# Bazley's lower bound for Li⁺: a wrong inversion of $B$ and its mend

**The attempt on this page is wrong.** It replaces the inverse of a matrix by the matrix of reciprocal elements. It reproduces the one-function bound for Li⁺ and fails when a second function is added.

## Setting and conventions

We use atomic units, with energies in hartree ($E_\mathrm{h}$), and two nonrelativistic electrons bound to a fixed point nucleus of charge $Z$. For Li⁺, $Z=3$. The Hamiltonian is

$$H=H_0+V,\qquad H_0=\sum_{k=1}^{2}\left(-\tfrac12\nabla_k^2-\frac{Z}{r_k}\right),\qquad V=\frac1{r_{12}}>0 .$$

We work in the space of singlet S states, where $E$ denotes the bottom of the spectrum of $H$. In this space the spectrum of $H_0$ below $-Z^2/2$ consists of the nondegenerate $1s\,ks$ levels $E_k^0=-\tfrac12Z^2(1+1/k^2)$. The first three are $-Z^2$, $-5Z^2/8$ and $-5Z^2/9$. The eigenfunctions $\psi_k^0$ are real and orthonormal, with

$$\psi_1^0=1s(1)\,1s(2),\qquad \psi_2^0=\frac{1s(1)\,2s(2)+2s(1)\,1s(2)}{\sqrt2}.$$

Bazley's method, derived below, uses the first $n$ of them to form

$$B_{ij}=\langle\psi_i^0|r_{12}|\psi_j^0\rangle,\qquad M_{ij}=E_i^0\delta_{ij}+(B^{-1})_{ij}.\tag{1}$$

With $\lambda$ the lowest eigenvalue of $M$, the bound is

$$E\ge L_n=\min\left(\lambda,\;E_{n+1}^0\right).\tag{2}$$

For $n=2$,

$$\lambda=\frac{M_{11}+M_{22}}2-\sqrt{\left(\frac{M_{11}-M_{22}}2\right)^2+M_{12}^2}.\tag{3}$$

## The elements of $B$

Lengths scale as $1/Z$, so $B=b/Z$, where $b$ is evaluated at $Z=1$. The radial functions there are $R_1=2e^{-r}$ and $R_2=(2-r)e^{-r/2}/\sqrt8$, and we write $\rho_{kl}=r^2R_kR_l$. For electrons at radii $r$ and $s$, the larger being $r_>$ and the smaller $r_<$, the angular average of $r_{12}$ is $r_>+r_<^2/(3r_>)$. The elements therefore reduce to the integrals

$$G[\rho,\sigma]=\int_0^\infty\! dr\,\sigma(r)\int_0^\infty\! ds\,\rho(s)\left(r_>+\frac{r_<^2}{3r_>}\right).$$

For $\rho=\rho_{11}$ the inner integral is $U(r)=r+1/r-e^{-2r}(1/r+1/2)$, which gives

$$b_{11}=\int_0^\infty 4r^2e^{-2r}\,U(r)\,dr=\frac52-\frac5{16}=\frac{35}{16}.$$

The other two elements are

$$b_{12}=\sqrt2\,G[\rho_{11},\rho_{12}]=-0.63710,$$

$$b_{22}=G[\rho_{11},\rho_{22}]+G[\rho_{12},\rho_{12}]=6.17053.$$

For Li⁺, in bohr,

$$B=\begin{pmatrix} 0.72917 & -0.21237 \\ -0.21237 & 2.05684 \end{pmatrix}.$$

## The attempt (wrong)

A tilde marks each quantity of the attempt.

**Step 1 (the slip).** Take the elements of $B^{-1}$ to be $\tilde C_{ij}=1/B_{ij}$.

**Step 2.** With one function, $\tilde M_{11}=-Z^2+16Z/35=-7.6286\,E_\mathrm{h}$. This is below $E_2^0=-5.6250\,E_\mathrm{h}$, so Eq. (2) selects it as the bound.

**Step 3.** To sharpen the bound, add $\psi_2^0$ and use the same rule:

$$\tilde M=\begin{pmatrix} -7.6286 & -4.7088 \\ -4.7088 & -5.1388 \end{pmatrix}E_\mathrm{h}.$$

**Step 4.** Equation (3) gives an eigenvalue below $E_3^0=-5.0000\,E_\mathrm{h}$, so the attempt reports

$$\tilde L_2=-11.2543\,E_\mathrm{h}\qquad\textbf{(wrong)}.$$

## The symptom

**A repulsion has lowered the energy.** With $V$ dropped altogether, the lowest level is $-Z^2=-9.0000\,E_\mathrm{h}$. The attempt lands $2.2543\,E_\mathrm{h}$ below it, although the added term is meant to be a nonnegative part of $1/r_{12}$.

**The second function has made the bound worse.** The element $\tilde M_{11}$ equals the one-function eigenvalue, and by Eq. (3) any nonzero off-diagonal element pushes $\lambda$ below it. The correct bounds cannot decrease with $n$, as Eq. (6) will show.

Comparison with an upper bound does not expose the fault. A product of two $1s$ orbitals of exponent $\zeta$ has the energy $\zeta^2-2Z\zeta+5\zeta/8$, whose minimum gives

$$E\le-\left(Z-\tfrac5{16}\right)^2=-7.2227\,E_\mathrm{h}.$$

The wrong value lies below this, as a lower bound should. The inequality $E\ge\tilde L_2$ is even true, because $E\ge-Z^2$ implies it, but $\tilde L_2$ is not the value that Eqs. (1) and (2) define.

## The faulty line

The fault is in Step 1. An inverse must satisfy $BB^{-1}=\mathbb 1$, whereas for a symmetric $n\times n$ matrix with nonzero elements

$$(B\tilde C)_{ii}=\sum_{j=1}^n\frac{B_{ij}}{B_{ji}}=n .$$

The rule passes this check for $n=1$, which is why Step 2 is right, and fails it for every larger $n$.

The rule also destroys positivity. The matrix $B$ is positive definite, because $r_{12}$ is positive and the $\psi_i^0$ are linearly independent. Hence $B_{12}^2<B_{11}B_{22}$, and for $n=2$

$$\det\tilde C=\frac1{B_{11}B_{22}}-\frac1{B_{12}^2}<0 .$$

So $\tilde C$ has a negative eigenvalue, which for Li⁺ is $-3.801\,E_\mathrm{h}$. Along that eigenvector the attempt has turned the repulsion into an attraction.

## The mended derivation

**Projection.** Define $p_i=r_{12}\psi_i^0$, so that $Vp_i=\psi_i^0$ and $\langle p_i|V|p_j\rangle=B_{ij}$. Take a real function $f$ with finite $\langle f|V|f\rangle$, and put $a_i=\langle\psi_i^0|f\rangle$. Since $V>0$, the remainder $g=f-\sum_ic_ip_i$ has $\langle g|V|g\rangle\ge0$ for any real coefficients $c_i$. Expanding this gives

$$\langle f|V|f\rangle\ge2c^{\mathsf T}a-c^{\mathsf T}Bc=a^{\mathsf T}B^{-1}a-(c-B^{-1}a)^{\mathsf T}B\,(c-B^{-1}a).\tag{4}$$

The right side is largest when $Bc=a$, which makes $\sum_ic_ip_i$ the projection of $f$ on the $p_i$ in the inner product weighted by $V$. These are coupled linear equations, and solving them brings in the matrix inverse. The maximum is $a^{\mathsf T}B^{-1}a=\langle f|V_n|f\rangle$, where

$$V_n=\sum_{i,j=1}^n|\psi_i^0\rangle\,(B^{-1})_{ij}\,\langle\psi_j^0| .\tag{5}$$

The choice $c=0$ is allowed in Eq. (4), and a further coefficient cannot reduce the maximum. Therefore $0\le V_1\le V_2\le V$.

**Spectrum.** The intermediate Hamiltonian $H_0+V_n$ acts as the matrix $M$ on the span of $\psi_1^0,\dots,\psi_n^0$. On the orthogonal complement $V_n$ vanishes, and the lowest level is $E_{n+1}^0$. The bottom of the spectrum of $H_0+V_n$ is thus $L_n$. The variational principle then proves Eq. (2) and the ordering

$$-Z^2\le L_1\le L_2\le E.\tag{6}$$

**One function.** Here $B_{11}=35/(16Z)$, so

$$E\ge L_1=\min\left(-Z^2+\frac{16Z}{35},\;-\frac{5Z^2}8\right).$$

The first branch is the lower one when $16Z/35<3Z^2/8$, that is, for $Z>128/105$. Li⁺ meets this condition, and $L_1=-7.6286\,E_\mathrm{h}$.

**Two functions.** The inverse is

$$B^{-1}=\frac1{B_{11}B_{22}-B_{12}^2}\begin{pmatrix}B_{22}&-B_{12}\\-B_{12}&B_{11}\end{pmatrix},$$

and for Li⁺

$$M=\begin{pmatrix} -7.5861 & 0.1460 \\ 0.1460 & -5.1237 \end{pmatrix}E_\mathrm{h}.$$

The element $(B^{-1})_{11}=1/(B_{11}-B_{12}^2/B_{22})$ exceeds $1/B_{11}$, and this rise outweighs the lowering caused by $M_{12}$. Equation (3) gives an eigenvalue below $E_3^0$, so $L_2=-7.5947\,E_\mathrm{h}$, in agreement with Eq. (6). Together with the upper bound,

$$-7.5947\,E_\mathrm{h}\le E\le -7.2227\,E_\mathrm{h}.$$

## Size of the error for Li⁺

| Functions | Matrix inverse ($E_\mathrm{h}$) | Element by element ($E_\mathrm{h}$) | Wrong minus right ($E_\mathrm{h}$) |
|---|---|---|---|
| $n=1$ | -7.6286 | -7.6286 | 0 |
| $n=2$ | -7.5947 | -11.2543 | -3.6596 |

The slip leaves the one-function bound unchanged, so reproducing that bound does not test the inversion. With two functions it puts the result too low by $3.6596\,E_\mathrm{h}$, or 99.6 eV. This is 108 times the $0.0339\,E_\mathrm{h}$ that the second function gains when $B$ is inverted correctly.

Most of the error comes from the off-diagonal element, whose magnitude is 32.3 times too large. Its reversed sign has no effect, because Eq. (3) contains $M_{12}^2$. Mending this element while keeping the wrong diagonal gives $-7.6371\,E_\mathrm{h}$, which is still below $L_1$ and so still violates Eq. (6).

The wrong $\tilde L_2$ lies below the repulsion-free level $-Z^2$ at every nuclear charge shown, so the failure is not peculiar to Li⁺. The correct bounds $L_1$ and $L_2$, which nearly coincide on this scale, stay between that level and the upper bound $-(Z-\tfrac5{16})^2$, as Eq. (6) requires. All energies are divided by $Z^2$ and plotted against $Z$, with Li⁺ marked at $Z=3$.

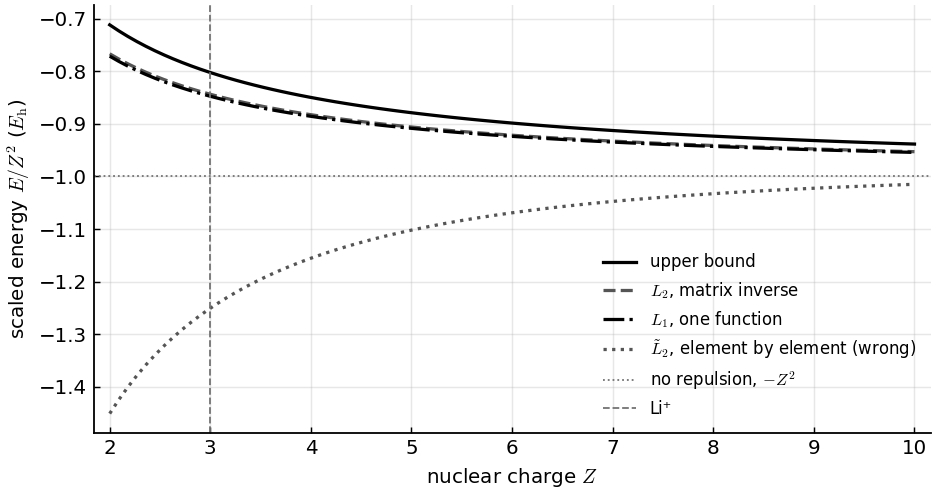

